\textbf{Problem.} The sound speeds $u$ below, made up for this exercise, belong to a classical monatomic gas of hard spheres at $T=300$ K. Each has an independent standard uncertainty $s_u=0.02$ m/s. The temperature and the molar densities $\rho$ are taken as error-free.

\begin{center}
\begin{tabular}{l|ccccc}
$\rho$ (mol/m$^3$) & 20 & 40 & 60 & 80 & 100 \\
\hline
$u$ (m/s) & 288.67 & 288.95 & 289.31 & 289.58 & 289.92
\end{tabular}
\end{center}

(a) Relate the first density correction of $u^2$ to the second virial coefficient $B(T)$. (b) Invert the relation for hard spheres. (c) Infer the molar mass $M$ and the diameter $\sigma$. (d) Propagate the errors.

\textbf{Solution.}

(a) Take sound to be isentropic. Let $\gamma_0$ be the ideal-gas heat capacity ratio, and let primes denote $d/dT$. To first order in $\rho$, the molar Helmholtz energy exceeds its ideal value by $RTB\rho$, so
\begin{equation}
p=\rho RT(1+B\rho),\qquad c_V=\frac{R}{\gamma_0-1}-R\rho\,(2TB'+T^2B'').
\end{equation}
Insert these into the thermodynamic identity
\begin{equation}\label{eq:sound}
Mu^2=\left(\frac{\partial p}{\partial\rho}\right)_{S}
=\left(\frac{\partial p}{\partial\rho}\right)_T+\frac{T}{\rho^2c_V}\left(\frac{\partial p}{\partial T}\right)_\rho^2 .
\end{equation}
Expansion in $\rho$ gives
\begin{equation}\label{eq:series}
u^2=\frac{\gamma_0RT}{M}\left[1+\beta_a\rho+O(\rho^2)\right],
\end{equation}
with the acoustic second virial coefficient
\begin{equation}\label{eq:ode}
\beta_a=2B+2(\gamma_0-1)TB'+\frac{(\gamma_0-1)^2}{\gamma_0}T^2B''.
\end{equation}

(b) Equation~(\ref{eq:ode}) is a second-order differential equation for $B$. For a monatomic gas, $\gamma_0=5/3$, its homogeneous solutions are $T^\lambda$ with $2\lambda^2+8\lambda+15=0$, that is $\lambda=-2\pm i\sqrt{7/2}$. Thus $\beta_a(T)$ determines $B$ up to two constants, which the model must fix. The hard-sphere Mayer function is $-1$ for $r<\sigma$ and zero beyond, so
\begin{equation}
B=2\pi N_A\int_0^\sigma r^2\,dr=\frac{2\pi}{3}N_A\sigma^3\equiv b_0 .
\end{equation}
This is independent of $T$: the homogeneous terms are absent, $\beta_a=2b_0$, and one isotherm suffices.

(c) Fit $y=u^2$ to $A+K\rho$ by least squares with equal weights. With $n=5$, bars for means and $D=\sum_i(\rho_i-\bar\rho)^2$,
\begin{equation}
K=\frac1D\sum_i(\rho_i-\bar\rho)\,y_i,\qquad A=\bar y-K\bar\rho .
\end{equation}
The data give $\bar\rho=60$ mol/m$^3$, $D=4000$ mol$^2$/m$^6$, $A=83143$ m$^2$/s$^2$ and $K=9.055$ m$^5$/(mol s$^2$). By Eq.~(\ref{eq:series}),
\begin{equation}
M=\frac{5RT}{3A},\qquad \beta_a=\frac KA,\qquad \sigma=\left(\frac{3\beta_a}{4\pi N_A}\right)^{1/3}.
\end{equation}

The density $\rho$ varies along the horizontal axis of the figure, which shows the five values of $u^2$ at $T=300$ K together with the fitted line $A+K\rho$. The intercept at $\rho=0$ is the ideal-gas value and fixes $M$, while the ratio of slope to intercept fixes $\sigma$. The diameter thus rests on a small effect: at $\rho=100$ mol/m$^3$ the line lies only 1.1\% above the ideal-gas value.

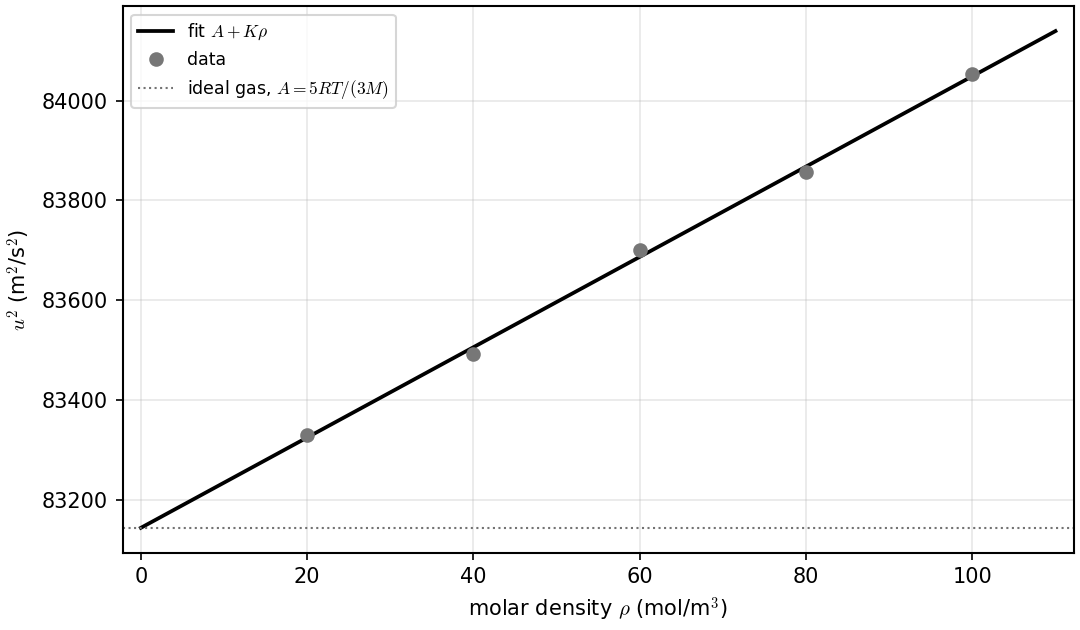

(d) Propagate errors linearly, assigning every $y_i$ the uncertainty $s_y=2\bar u s_u=11.6$ m$^2$/s$^2$. Because $\sum_i(\rho_i-\bar\rho)=0$, the estimates $\bar y$ and $K$ are uncorrelated, with variances $s_y^2/n$ and $s_y^2/D$. From $\delta A=\delta\bar y-\bar\rho\,\delta K$ and $A\,\delta\beta_a=(1+\beta_a\bar\rho)\,\delta K-\beta_a\,\delta\bar y$ follow
\begin{equation}
\frac{s_M}{M}=\frac{s_y}{A}\sqrt{\frac1n+\frac{\bar\rho^2}{D}},\qquad
s_\beta=\frac{s_y}{A}\sqrt{\frac{(1+\beta_a\bar\rho)^2}{D}+\frac{\beta_a^2}{n}},\qquad
\frac{s_\sigma}{\sigma}=\frac{s_\beta}{3\beta_a}.
\end{equation}
The inferred values are
\begin{equation}
\begin{aligned}
M&=(50.001\pm0.007)\ \mathrm{g/mol},\\
\beta_a&=(108.9\pm2.2)\ \mathrm{cm^3/mol},\\
b_0&=(54.5\pm1.1)\ \mathrm{cm^3/mol},\\
\sigma&=(0.3508\pm0.0024)\ \mathrm{nm}.
\end{aligned}
\end{equation}

Truncating the series adds a systematic error. With Boltzmann's third virial coefficient for hard spheres, $Z=p/(\rho RT)=1+b_0\rho+\frac58b_0^2\rho^2$. Since $Z$ is independent of $T$, $c_V=3R/2$, and Eq.~(\ref{eq:sound}) becomes $Mu^2/(RT)=d(\rho Z)/d\rho+\frac23Z^2$. The next term in the bracket of Eq.~(\ref{eq:series}) is therefore $\frac{81}{40}b_0^2\rho^2$. For equally spaced densities the least-squares slope of $\rho^2$ is $2\bar\rho$. To leading order the fitted $\beta_a$ is thus too high by the fraction $\frac{81}{40}b_0\bar\rho$, or 0.66\%, which is smaller than its relative standard uncertainty of 2.0\%.